Why does the ion jet from a cathode spot end up at twice its sound speed?

I read that the plasma from a copper arc spot, with mean ion charge near 2, passes a sonic point and then approaches the speed cₛ√((γ+1)/(γ−1)), or 2cₛ for γ = 5/3. If the ions are cold, what pushes them, and why does the speed level off?

Answer

The electrons' pressure pushes them, and it has a finite energy to give. Two cross-sections of one stream tube are enough to find the factor.

Premises

Take a steady, quasineutral flow into vacuum, uniform over its cross-section A. The ions are cold, with mass m, charge Qe, density n and speed v. The electrons are a massless ideal gas with temperature T, pressure p = QnkT and γ = 5/3, moving with the ions. There is no magnetic field, friction, heating, heat conduction, ionisation or recombination, so T ∝ n^(2/3). The sound speed follows from c² = (1/m) dp/dn = γQkT/m. The subscript s marks the sonic section, where v = c.

One ion and its Q electrons

Each such group carries kinetic energy mv²/2 and thermal energy (3/2)QkT through a section, and the pressure does work p/n = QkT in pushing it through. The group is neutral, so it carries no electrostatic energy. Equating the totals at the sonic section and a later one gives

mv²/2 + (5/2)QkT = (5/6 + 5/2)QkTₛ = (10/3)QkTₛ,  (1)

where mcₛ²/2 = (5/6)QkTₛ was used. As T → 0 the kinetic energy rises from 5/6 to 10/3 of QkTₛ, a factor of 4. Hence

v∞ = 2cₛ.

An electric field transmits the push. The electron force balance, Qne dφ = dp, gives e dφ = (5/2)k dT, so the potential φ falls by a total of (5/2)kTₛ/e.

Why T goes to zero

Let the tube be a cone, A ∝ r², beginning at the sonic radius rₛ. With u = v/cₛ, equation (1) reads T/Tₛ = (4 − u²)/3. Since n/nₛ = (T/Tₛ)^(3/2) and nvA is constant,

(r/rₛ)² = 3√3/[u(4 − u²)^(3/2)].  (2)

The right side has its minimum at u = 1 and diverges at u = 0 and u = 2. The subsonic branch ends at T = 4Tₛ/3 with finite pressure, so the vacuum selects the supersonic branch, where u → 2 and T → 0 as r → ∞.

The speed u = v/cₛ from (2) is plotted against r/rₛ for both branches, with γ = 5/3, together with the local sound speed c/cₛ = √(T/Tₛ) of the supersonic flow. That flow gains most of its speed close to the sonic section, reaching u = 1.9 at r/rₛ = 3.35. Farther out the falling sound speed shows that the electrons have little thermal energy left to give, and u levels off at 2.

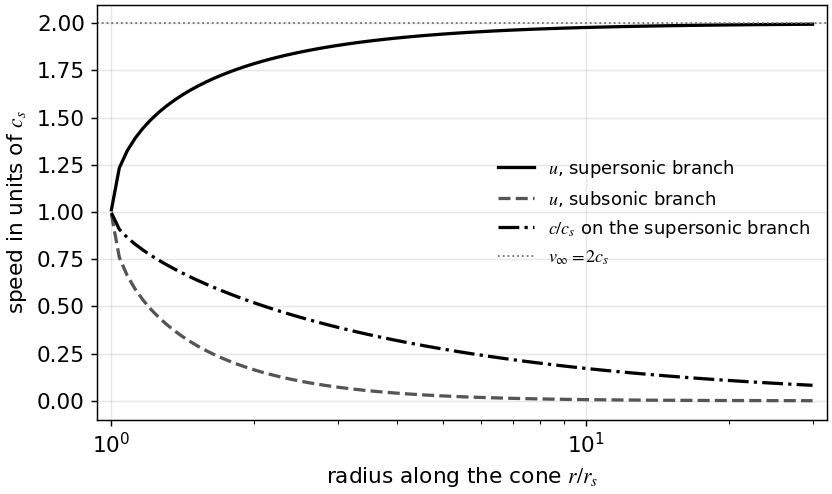

Numbers

Take m = 63.546 amu for copper, Q = 2 for every ion, and an assumed kTₛ = 4 eV. The model gives cₛ = 4.50 km/s and, from (1) and (2):

u = 1.5: r/rₛ = 1.22, kT = 2.33 eV
u = 1.9: r/rₛ = 3.35, kT = 0.520 eV
u = 1.99: r/rₛ = 18.1, kT = 0.0532 eV

The terminal speed is 9.00 km/s. The potential drop of 10 V raises the ion energy from 6.67 eV to 26.7 eV.

The general statement

For any constant γ > 1 with p ∝ n^γ, the equation of motion mv dv = −dp/n integrates to

v²/2 + c²/(γ−1) = cₛ²/2 + cₛ²/(γ−1).

Letting c → 0 gives

v∞ = cₛ√((γ+1)/(γ−1)), with cₛ² = γQkTₛ/m.

At γ = 5/3 the integral, multiplied by m, is equation (1), and the square root is √4 = 2, as in the two-section count.